# Extruding a thin seal ring: predict the response

An aluminium seal ring of width $W$ = 50 µm and thickness $h$ = 1 µm is squeezed between two wafers. How does the pressure that makes it flow respond to its shape, its strength and its grip on the wafers? Answer each question before reading on.

## The model

Treat the ring as a straight strip of length $L$ = 10 mm in plane strain, with $h\ll W\ll L$ and free sides. The wafers are rigid and parallel, and loading is slow. The metal is incompressible, rigid and perfectly plastic, with an assumed shear yield stress $k$ = 30 MPa, so the pressures and forces below are the model's.

Each wafer resists sideways flow with a shear stress $mk$, where $0\le m\le1$. The starting case is sticking, $m=1$.

Measure $x$ from the middle of the strip and count compression as positive. In the slab model used here, the vertical pressure $p(x)$ and horizontal stress $q(x)$ are uniform through the thickness and enter the yield condition as principal stresses: $p-q=2k$.

> **Predict.** Where is the pressure highest?

It peaks in the middle, because metal there must push all the metal beyond it against the drag of both wafers. For $x>0$, force balance on a slice gives $h\,dq/dx=-2mk$. With $q=0$ at the free edge $x=W/2$,

$$p(x)=2k\left[1+m\,\frac{W/2-|x|}{h}\right].$$

Averaging across the width gives the mean pressure and the force:

$$\bar p=2k(1+a),\qquad a=\frac{mW}{4h},\qquad F=\bar p\,WL.$$

For sticking, $\bar p=2k[1+W/(4h)]$. Our ring has $a$ = 12.5, so its starting values are $\bar p_0$ = 810 MPa and $F_0$ = 405 N.

Drag accounts for the fraction $f=a/(1+a)$ = 0.926 of this pressure. If a change multiplies $a$ by $\lambda$ at fixed $k$, then

$$\frac{\bar p}{\bar p_0}=\frac{1+\lambda a}{1+a}=1+f(\lambda-1),$$

where $a$ and $f$ keep their starting values.

## Change 1: double the width

> **Predict.** Does the force double, or rise by more?

The drag acts over twice the distance, so its contribution to the pressure doubles while the term $2k$ stays fixed. The pressure should almost double. It also acts on twice the area, so the force should almost quadruple.

With $\lambda=2$, the pressure ratio is $1+f$ = 1.93, giving 1560 MPa. The force grows by the factor $2(1+f)$ = 3.85.

## Change 2: double the thickness

> **Predict.** There is more metal to move. Is more pressure needed?

Less is needed. The drag on each slice is unchanged, but it is balanced over twice the cross-section. The pressure gradient halves, so the mean pressure should fall by slightly less than half.

With $\lambda=1/2$, the ratio is $1-f/2$ = 0.537, giving 435 MPa. The force falls in the same proportion. Doubling width and thickness together gives $\lambda=1$ and leaves the pressure unchanged.

## Change 3: soften the metal or weaken the grip

> **Predict.** Which lowers the pressure more, halving $k$ or halving $m$?

Halving $k$ does, because it reduces both the resistance to deformation and the drag. Halving $m$ leaves the first of these untouched.

Since $\bar p\propto k$, the softer metal flows at 405 MPa. The weaker grip corresponds to $\lambda=1/2$ and requires 435 MPa, the same as doubling the thickness.

## Change 4: split the ring

Replace the ring with five strips, each of width $W/5$ and length $L$, separated by gaps that stay open.

> **Predict.** The bonded area is unchanged. Is the force unchanged too?

The force falls. Every new free edge resets $q$ to zero, so the pressure builds over one fifth of the distance. Because the term $2k$ remains, somewhat more than one fifth of the original force should be needed.

With $\lambda=1/5$, both pressure and force are multiplied by $1-4f/5$ = 0.259. They become 210 MPa and 105 N.

## Change 5: double the applied force

Load the original ring with $2F_0$ and assume that its cross-section stays rectangular.

> **Predict.** Does the metal keep flowing, or does it stop?

It stops, because thinning and widening both raise the force needed for flow. At thickness $sh$, volume conservation makes the width $W/s$. The area grows as $1/s$ and the drag term as $1/s^2$, so

$$\frac{F(s)}{F_0}=\frac{1-f}{s}+\frac{f}{s^3}.$$

This ratio rises monotonically as $s$ decreases. Keeping the drag term alone with $f=1$ would give $s=2^{-1/3}$ = 0.794. The first term rises more slowly than the second, so the ring should end slightly thinner than that estimate.

The force needed for flow, $F(s)/F_0$, is plotted against $s$ for our ring, with $f$ = 0.926, and for the limits of drag alone ($1/s^3$) and no drag ($1/s$). As the ring thins from $s=1$, it moves leftward along its curve and stops where that curve reaches the applied force $2F_0$. The curve lies just below the drag-only limit and well above the no-drag one, so the growing drag does most to halt the flow.

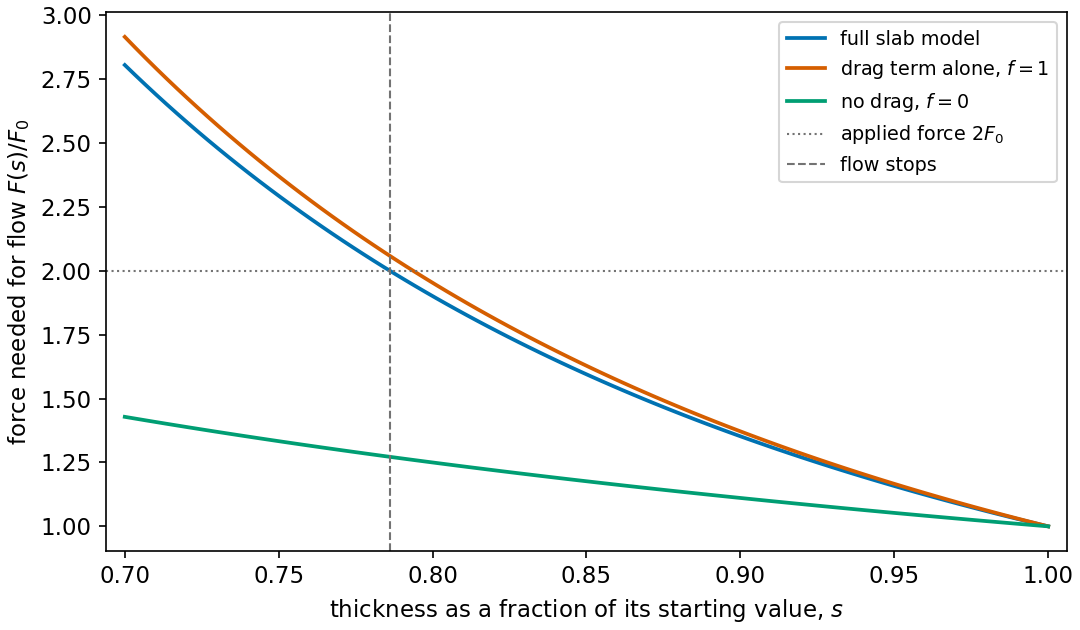

Solving $F(s)=2F_0$ gives $s$ = 0.786. Flow stops at a thickness of 0.786 µm and a width of 63.6 µm: doubling the force thins the model ring by 21.4 %.